\section*{Resonance radius of a bubble with surface tension}

\textbf{Student.} A bath is driven at 40 kHz and contains an oxygen bubble in water. Which equilibrium radius $R_0$ makes the bubble resonant? The liquid around it has endlessly many ways to move, so how can a small model answer this?

\textbf{Lecturer.} By keeping one coordinate, the bubble radius $R(t)$. The premises are these. The bubble stays spherical. The liquid is unbounded, incompressible and inviscid, with density $\rho$ and static pressure $p_0$ far away. The bubble holds a fixed amount of gas, with no vapour and no inertia of its own. The gas pressure is uniform and follows $p_g V^{\kappa}=\text{const}$, where $V$ is the bubble volume and $\kappa$ a constant polytropic exponent. The surface tension $\sigma$ is constant.

\textbf{Student.} That fixes the bubble wall. What fixes the liquid?

\textbf{Lecturer.} Incompressibility. The same volume per unit time crosses every sphere of radius $r>R$, so the radial velocity is $v(r)=R^2\dot R/r^2$. The kinetic energy of all the liquid is then
\begin{equation}
T=\frac{\rho}{2}\int_R^\infty 4\pi r^2\left(\frac{R^2\dot R}{r^2}\right)^2 dr
=2\pi\rho R^3\dot R^2 .
\label{eq:kin}
\end{equation}
Writing $T=\tfrac12 m\dot R^2$ gives the effective mass $m(R)=4\pi\rho R^3$. The whole flow has become one mass on one coordinate.

\textbf{Student.} A mass needs a spring, and I see three candidates: gas, outside pressure and surface.

\textbf{Lecturer.} All three contribute to one potential energy $U(R)$. When the radius grows by $dR$, the volume grows by $4\pi R^2dR$ and the area by $8\pi R\,dR$. The liquid is pushed back against $p_0$, surface is created at a cost $\sigma$ per area, and the gas does work. Hence
\begin{equation}
\frac{dU}{dR}=4\pi R^2\left[p_0+\frac{2\sigma}{R}-p_{g0}\left(\frac{R_0}{R}\right)^{3\kappa}\right].
\label{eq:force}
\end{equation}
Here $p_{g0}$ is the gas pressure at $R=R_0$. Equilibrium requires the bracket to vanish there, so
\begin{equation}
p_{g0}=p_0+\frac{2\sigma}{R_0}.
\label{eq:laplace}
\end{equation}

\textbf{Student.} Then surface tension is already accounted for in the gas pressure. Why should it enter a second time?

\textbf{Lecturer.} Equation~\eqref{eq:laplace} balances the forces at one radius. A spring constant measures how the balance changes when the radius changes, and the term $2\sigma/R$ changes too. Differentiate \eqref{eq:force} at $R_0$. The derivative of the prefactor $4\pi R^2$ multiplies a vanishing bracket, which leaves
\begin{equation}
k=\left.\frac{d^2U}{dR^2}\right|_{R_0}
=4\pi R_0\left[3\kappa\left(p_0+\frac{2\sigma}{R_0}\right)-\frac{2\sigma}{R_0}\right].
\label{eq:k}
\end{equation}
The first surface term comes from the compressed gas, the second from the change of the Laplace pressure $2\sigma/R$.

\textbf{Student.} The second term is negative. Does surface tension soften the bubble, then?

\textbf{Lecturer.} Collect both terms: the bracket equals $3\kappa p_0+(3\kappa-1)\,2\sigma/R_0$. For $\kappa>1/3$, which I assume from here on, surface tension stiffens the bubble at fixed $R_0$ and $p_0$. To isolate the softening part, hold the gas pressure at $p_{g0}$ while the radius changes. This is the case $\kappa=0$ of \eqref{eq:k}, and it gives $k=-8\pi\sigma$: the equilibrium is unstable. The compression of a fixed amount of gas supplies the restoring force.

\textbf{Student.} So the frequency is the usual square root of spring constant over mass?

\textbf{Lecturer.} For small oscillations, yes. With $m(R_0)=4\pi\rho R_0^3$,
\begin{equation}
\omega_0^2=\frac{k}{m(R_0)}
=\frac{3\kappa\left(p_0+2\sigma/R_0\right)-2\sigma/R_0}{\rho R_0^2}.
\label{eq:omega}
\end{equation}

\textbf{Student.} You evaluated the mass at $R_0$, but it depends on $R$. I would like to see the same result from the full equation of motion.

\textbf{Lecturer.} Energy conservation supplies it. Differentiating \eqref{eq:kin} in time gives
\begin{equation}
\frac{dT}{dt}=4\pi R^2\dot R\,\rho\left(R\ddot R+\tfrac32\dot R^2\right).
\end{equation}
Set $dT/dt+\dot R\,dU/dR=0$ and divide by $4\pi R^2\dot R$; continuity covers the instants at which $\dot R=0$. The result is the Rayleigh--Plesset equation without viscosity and vapour,
\begin{equation}
\rho\left(R\ddot R+\tfrac32\dot R^2\right)
=p_{g0}\left(\frac{R_0}{R}\right)^{3\kappa}-p_0-\frac{2\sigma}{R}.
\label{eq:rp}
\end{equation}
Now put $R=R_0(1+x)$ and keep terms of first order in $x$. The term $\dot R^2$ is of second order, and so is the effect of the varying mass. What remains is
\begin{equation}
\rho R_0^2\,\ddot x=-\left[3\kappa p_{g0}-\frac{2\sigma}{R_0}\right]x .
\label{eq:lin}
\end{equation}
This is an oscillator with the frequency \eqref{eq:omega}.

\textbf{Student.} That is a free oscillation. My bath imposes its own frequency.

\textbf{Lecturer.} Let the pressure far from the bubble be $p_0+p_a\cos\omega t$. This adds $-p_a\cos\omega t$ to the right side of \eqref{eq:lin}. For $\omega\neq\omega_0$ the steady solution is
\begin{equation}
x(t)=-\frac{p_a\cos\omega t}{\rho R_0^2\,(\omega_0^2-\omega^2)} .
\end{equation}
For $\omega=\omega_0$ a solution is
\begin{equation}
x(t)=-\frac{p_a}{2\rho R_0^2\omega_0}\,t\sin\omega_0t ,
\end{equation}
whose amplitude grows in proportion to time. In the linearised model, resonance therefore means $\omega=\omega_0$.

\textbf{Student.} But I know $\omega$ and want $R_0$, and $R_0$ sits in two places. Could several radii be resonant at the same drive?

\textbf{Lecturer.} Write \eqref{eq:omega} as
\begin{equation}
\omega_0^2=\frac{3\kappa p_0}{\rho R_0^2}+\frac{2\sigma(3\kappa-1)}{\rho R_0^3}.
\end{equation}
For $p_0>0$ and $\kappa>1/3$ both terms fall as $R_0$ grows, and their sum runs from infinity to zero. Each drive frequency thus has one resonant radius. To find it, measure lengths in the resonance radius without surface tension, $R_M$:
\begin{equation}
R_M=\frac1\omega\sqrt{\frac{3\kappa p_0}{\rho}},\qquad
y=\frac{R_0}{R_M},\qquad
s=\frac{2\sigma(3\kappa-1)}{3\kappa p_0R_M}.
\end{equation}
The resonance condition becomes a cubic with one parameter,
\begin{equation}
y^3-y=s .
\label{eq:cubic}
\end{equation}

\textbf{Student.} Closed form, please, not a numerical search.

\textbf{Lecturer.} Try $y=(2/\sqrt3)\cos\theta$. Since $4\cos^3\theta-3\cos\theta=\cos3\theta$, the left side of \eqref{eq:cubic} is $2\cos(3\theta)/(3\sqrt3)$. For $0\le s\le 2/(3\sqrt3)$ the positive root is therefore
\begin{equation}
R_0=\frac{2R_M}{\sqrt3}\cos\left[\frac13\arccos\left(\frac{3\sqrt3}{2}\,s\right)\right].
\label{eq:closed}
\end{equation}
For larger $s$, replace $\cos$ by $\cosh$ and $\arccos$ by $\operatorname{arcosh}$; the hyperbolic triple-angle formula has the same coefficients.

\textbf{Student.} Now put in my bubble.

\textbf{Lecturer.} I take a model bubble of that kind at $p_0=$ 100 kPa. The assumed parameters are $\kappa=$ 1.4, $\sigma=$ 0.07 N/m and $\rho=$ 1000 kg/m$^3$. The numbers that follow belong to this model. At 40 kHz, $R_M$ is 81.54 $\mu$m and $s$ is 0.0131. Equation~\eqref{eq:closed} gives a resonance radius of 82.07 $\mu$m, or a diameter of 164.1 $\mu$m.

\textbf{Student.} Can I check that without trusting the cubic?

\textbf{Lecturer.} Return to the mass and the spring. At this radius the effective mass is 6.95 $\mu$g and the spring constant \eqref{eq:k} is 439 N/m. Then $\sqrt{k/m}/(2\pi)$ is 40.00 kHz, the drive frequency.

\textbf{Student.} Surface tension moved the radius by 0.65\,\%. Why carry it at all?

\textbf{Lecturer.} Because $s$ is proportional to the drive frequency. Keep the same model parameters, including $\kappa$, and raise the drive to 1000 kHz:

\begin{center}
\begin{tabular}{lcc}
\hline
Drive frequency (kHz) & 40 & 1000\\
$R_M$, without surface tension ($\mu$m) & 81.54 & 3.262\\
$s$ & 0.0131 & 0.327\\
Resonance radius $R_0$ ($\mu$m) & 82.07 & 3.702\\
Shift $R_0-R_M$ ($\mu$m) & 0.528 & 0.440\\
Relative shift (\%) & 0.648 & 13.5\\
Laplace pressure $2\sigma/R_0$ (kPa) & 1.71 & 37.8\\
\hline
\end{tabular}
\end{center}

The relative shift is larger at the megasonic drive.

\textbf{Student.} Yet the shift in micrometres is smaller there. That looks contradictory.

\textbf{Lecturer.} Expand \eqref{eq:cubic} for small $s$: with $y=1+d$ it reads $2d+3d^2+d^3=s$, so $d=s/2$ to first order. Multiplying by $R_M$ gives the length
\begin{equation}
\delta=\frac{R_Ms}{2}=\frac{\sigma(3\kappa-1)}{3\kappa p_0},
\label{eq:delta}
\end{equation}
from which the frequency has dropped out. In the model, $\delta$ is 0.533 $\mu$m. It is also an upper bound. Inserting $y=1+s/2$ into $y^3-y$ gives $s+3s^2/4+s^3/8$, which exceeds $s$. As $y^3-y$ vanishes at $y=1$ and increases beyond it, the root obeys $1<y<1+s/2$ for $s>0$, and hence
\begin{equation}
R_M<R_0<R_M+\delta .
\end{equation}
Both shifts in the table lie below $\delta$. From the lower drive frequency to the higher, the shift falls by a factor of 1.20 and $R_M$ by a factor of 25, so the relative shift grows.

The two radii fall steeply with the drive frequency and draw apart on the logarithmic scale, while their difference declines only slightly and stays below $\delta$. Plotted are $R_0$, $R_M$ and the shift $R_0-R_M$ between 40 and 1000 kHz, with $p_0=$ 100 kPa, $\kappa=$ 1.4, $\sigma=$ 0.07 N/m and $\rho=$ 1000 kg/m$^3$ held fixed.

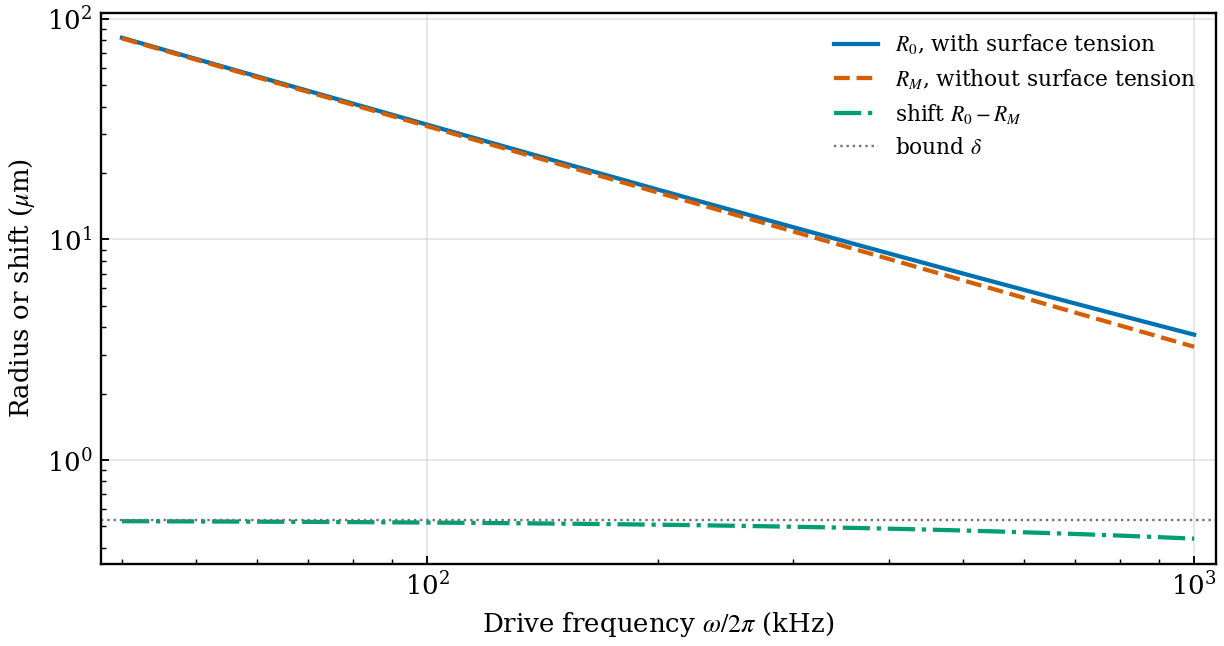

\textbf{Student.} One last attempt to save work. At 1000 kHz, may I keep the raised gas pressure and drop the final $-2\sigma/R_0$?

\textbf{Lecturer.} Test it on the bubble of 3.702 $\mu$m. The complete formula returns 1000 kHz. Without the final term you get 1034 kHz, which is too high. With no surface tension anywhere you get 881.1 kHz, which is too low. The two surface terms have opposite signs, and the bubble meets the drive when both are kept.

\textbf{Student.} Then for my original bath, I choose $\omega$, compute $R_M$ and $s$, and read the radius from \eqref{eq:closed}.

\textbf{Lecturer.} Yes, and \eqref{eq:omega} checks the answer. For the model bubble at 40 kHz, that radius is 82.07 $\mu$m.